# Tunnel doublet of a proton in an asymmetric double well

## Problem

I model a proton shared by two inequivalent oxygen sites in a gate oxide as a particle of mass $m=m_p$ on a line, with coordinate $x$ and potential

$$V(x)=\frac{\hbar^2}{2m}\left[a^2e^{-2gx}-a(2b+3g)e^{-gx}+c(2b-g)e^{gx}+c^2e^{2gx}\right].$$

The parameters are assumed:

- $g$ = 10 Å⁻¹
- $a$ = 0.2 Å⁻¹
- $b$ = −4 Å⁻¹
- $c$ = 0.2 Å⁻¹

All results below belong to this model. Energies refer to the zero fixed by the formula for $V$, which has no constant term.

I want:

1. the two minima and the barrier between them;
2. the two lowest levels and their transition frequency;
3. the probability of finding the proton on each side of the barrier.

## Solution

### Closing a polynomial space

I write $E=K\varepsilon$ with $K=\hbar^2/2m$ = 2.07 meV Å², so $\varepsilon$ has the unit Å⁻². To see why the coefficient $2b+3g$ matters, I first replace it by $2b+g(2n+1)$ with integer $n\ge 0$. With $z=e^{-gx}$ I try

$$\psi=P(z)\,e^{-S},\qquad S=\frac{a}{g}e^{-gx}+bx+\frac{c}{g}e^{gx}.$$

Since $a,c>0$, the factor $e^{-S}$ makes $\psi$ normalisable for every polynomial $P$ and every real $b$. Its derivatives are

$$S'=-az+b+\frac{c}{z},\qquad S''=g\left(az+\frac{c}{z}\right).$$

Inserting $\psi$ into $-\psi''+(V/K)\psi=\varepsilon\psi$ gives

$$-P''+2S'P'+\left(\frac{V}{K}-S'^2+S''\right)P=\varepsilon P,$$

where primes denote $d/dx$. The bracket reduces to $2ac-b^2-2agn\,z$. Using $dz/dx=-gz$, I find that the left side acts on a power as

$$z^k\mapsto 2ag(k-n)z^{k+1}+\left[2ac-(b+gk)^2\right]z^k-2gck\,z^{k-1}.$$

The first term vanishes at $k=n$, so polynomials of degree at most $n$ form a closed space.

### The doublet

The given potential has $n=1$. For $P=p_0+p_1z$ the problem becomes

$$\begin{pmatrix}2ac-b^2&-2gc\\-2ag&2ac-(b+g)^2\end{pmatrix}\begin{pmatrix}p_0\\p_1\end{pmatrix}=\varepsilon\begin{pmatrix}p_0\\p_1\end{pmatrix}.$$

With $\beta=b+g/2$ and $R=\sqrt{\beta^2+4ac}$, its eigenvalues are

$$\varepsilon_{0,1}=2ac-\beta^2-\frac{g^2}{4}\mp gR,$$

and the first row gives

$$\left(\frac{p_1}{p_0}\right)_{0,1}=\frac{\beta\pm R}{2c}.$$

The upper signs belong to $\varepsilon_0$. Because $R>|\beta|$, the first ratio is positive and the second negative. For $z>0$ the first state therefore has no node and the second has one. By the oscillation theorem they are the ground state and the first excited state.

As a limit check, $c\to0$ at fixed $b>0$ gives $\varepsilon_0\to-(b+g)^2$ and $\varepsilon_1\to-b^2$, which are Morse levels.

### Numbers for the levels

Here $\beta$ = 1 Å⁻¹ and $R$ = 1.077 Å⁻¹. Hence

- $\varepsilon_0$ = −36.69 Å⁻², so $E_0$ = -76.1 meV;
- $\varepsilon_1$ = −15.15 Å⁻², so $E_1$ = -31.4 meV.

The splitting is

$$\Delta=E_1-E_0=2KgR,$$

or 44.7 meV. The transition frequency $\Delta/h$ is 1.08 × 10¹³ s⁻¹.

I check this by diagonalising the Hamiltonian in sinc functions of $u=gx$, with spacing 0.2 between $-$7.2 and 7.2. The two lowest eigenvalues are -76.1 meV and -31.4 meV.

### Shape of the well

Setting $V'=0$ and multiplying by $z^2$ gives

$$2a^2z^4-a(2b+3g)z^3-c(2b-g)z-2c^2=0.$$

For these parameters the coefficients change sign three times, so Descartes' rule allows at most three positive roots. I find three:

| Point | $x$ / Å | $V$ / meV |
|---|---:|---:|
| left minimum | -0.401 | -251.2 |
| barrier top | 0.010 | -16.3 |
| right minimum | 0.381 | -168.3 |

Both levels lie below the barrier top. The minima differ by 82.9 meV, which is more than $\Delta$. The bookkeeping is

$$\Delta=(V_R-V_L)-\left[(E_0-V_L)-(E_1-V_R)\right].$$

The ground level lies 175.1 meV above the left minimum, and the excited level lies 136.8 meV above the right one. The difference of these heights reduces the splitting below the bias.

### Where the proton is

I divide the line at the barrier top $x_B$ and evaluate

$$P_L=\frac{\int_{-\infty}^{x_B}\psi^2\,dx}{\int_{-\infty}^{\infty}\psi^2\,dx},\qquad P_R=1-P_L.$$

| State | $P_L$ | $P_R$ |
|---|---:|---:|
| ground | 0.960 | 0.040 |
| excited | 0.084 | 0.916 |

The ground state sits mainly in the deeper left well and the excited state mainly in the right one. The transition at $\Delta$ therefore moves most of the proton's probability across the barrier.

The plot below shows the potential and the two levels for $g$ = 10 Å⁻¹, $a$ = 0.2 Å⁻¹, $b$ = −4 Å⁻¹ and $c$ = 0.2 Å⁻¹. The normalised densities $\psi^2$ are drawn upward from their levels, on a common arbitrary scale. Most of the ground-state density lies to the left of $x_B$, and most of the excited-state density to the right.

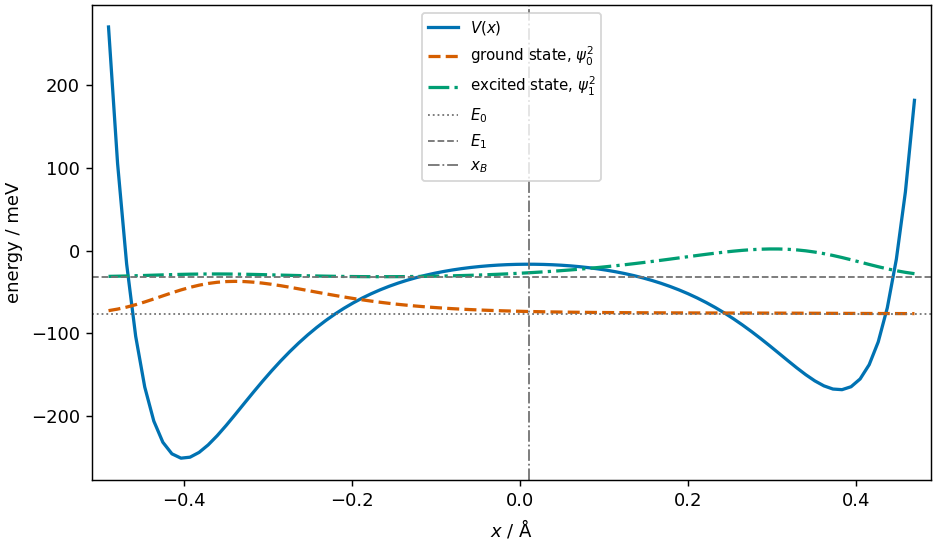

